# Choosing a potential to quiet a transverse current

An electron moves in a potential energy $V=V_0\cos(Kx)$ with period $4\,a_0$ and in a fixed magnetic field. In the Dirac theory, part of its current is a polarization current: the rate of change of a vector density that contains spin crossed with momentum. Suppose you want the part of this current transverse to $x$ to be as small as possible at $x=0.8\,a_0$. Which amplitude $V_0$ should you set?

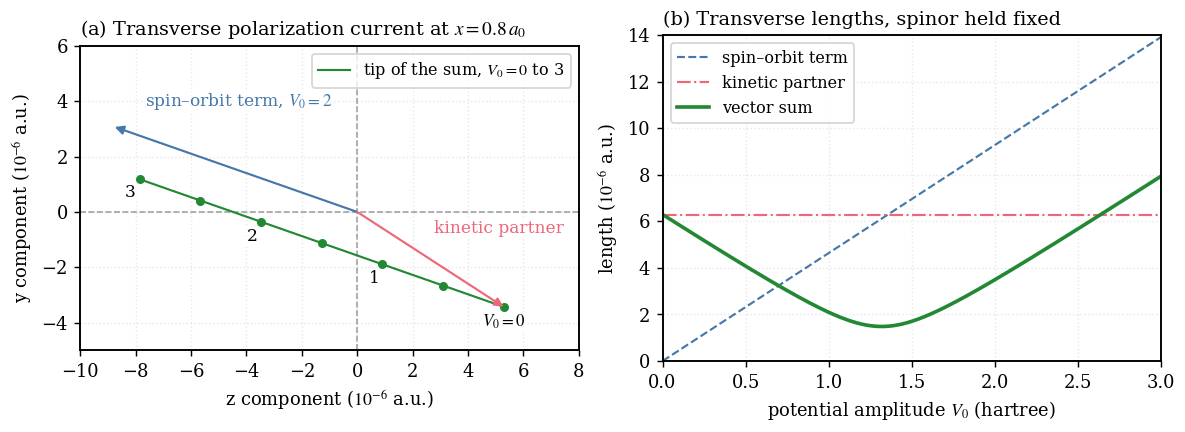

**Step 1: what the potential does.** A force changes momentum, so it changes the vector density too. To order $1/c^2$, this gives the spin–orbit current

$$\mathbf j_{\rm so}=\frac{\mathbf s\times\nabla V}{2c^2},$$

where $\mathbf s$ is the spin density and $c$ the speed of light. The spinor, the electron's two-component wave function, is held fixed at one chosen instant, and so is $\mathbf s$. Raising $V_0$ therefore stretches the blue arrow in (a) without turning it. That is why the blue line in (b) is straight and starts at zero.

**Step 2: what it leaves alone.** The vector density also changes through the electron's kinetic motion. This "kinetic partner" depends on the spinor and the magnetic field, but not on $V_0$: one fixed salmon arrow, one flat line.

**Step 3: add them.** A fixed arrow plus a stretching one puts the tip of the sum on a straight path, the green one. The length of the sum is the tip's distance from the origin. It is shortest where a line from the origin meets the path at a right angle.

**Step 4: find the setting.** In (a), the blue arrow points about 19° above the leftward direction, and the salmon arrow about 33° below the rightward one. They miss being opposite by 14°. The spin–orbit term can cancel only the part of the partner that lies along its own line, $6.3\cos14^\circ\approx6.1$ in the units of the plot. The blue line in (b) climbs by about 4.6 per hartree, so

$$V_0\approx\frac{6.1}{4.6}\approx1.3\ \text{hartree}.$$

This lies slightly to the left of the point where the blue and salmon lines cross. Equal lengths would be the best choice only for exactly opposite arrows. What survives is $6.3\sin14^\circ$; compare it with the floor of the green curve.

**Step 5: know the margin.** The tip moves equally far for equal steps in $V_0$, so the green curve is symmetric about its minimum. Find where it climbs back through the salmon line: that is twice the best setting. Beyond it, the potential leaves more transverse polarization current than no potential at all.

The choice holds for this spinor at this instant. It doesn't touch the partner's component along $x$, or the electron's much larger leading current. In a stationary state no tuning would be needed, because there the two terms cancel by themselves.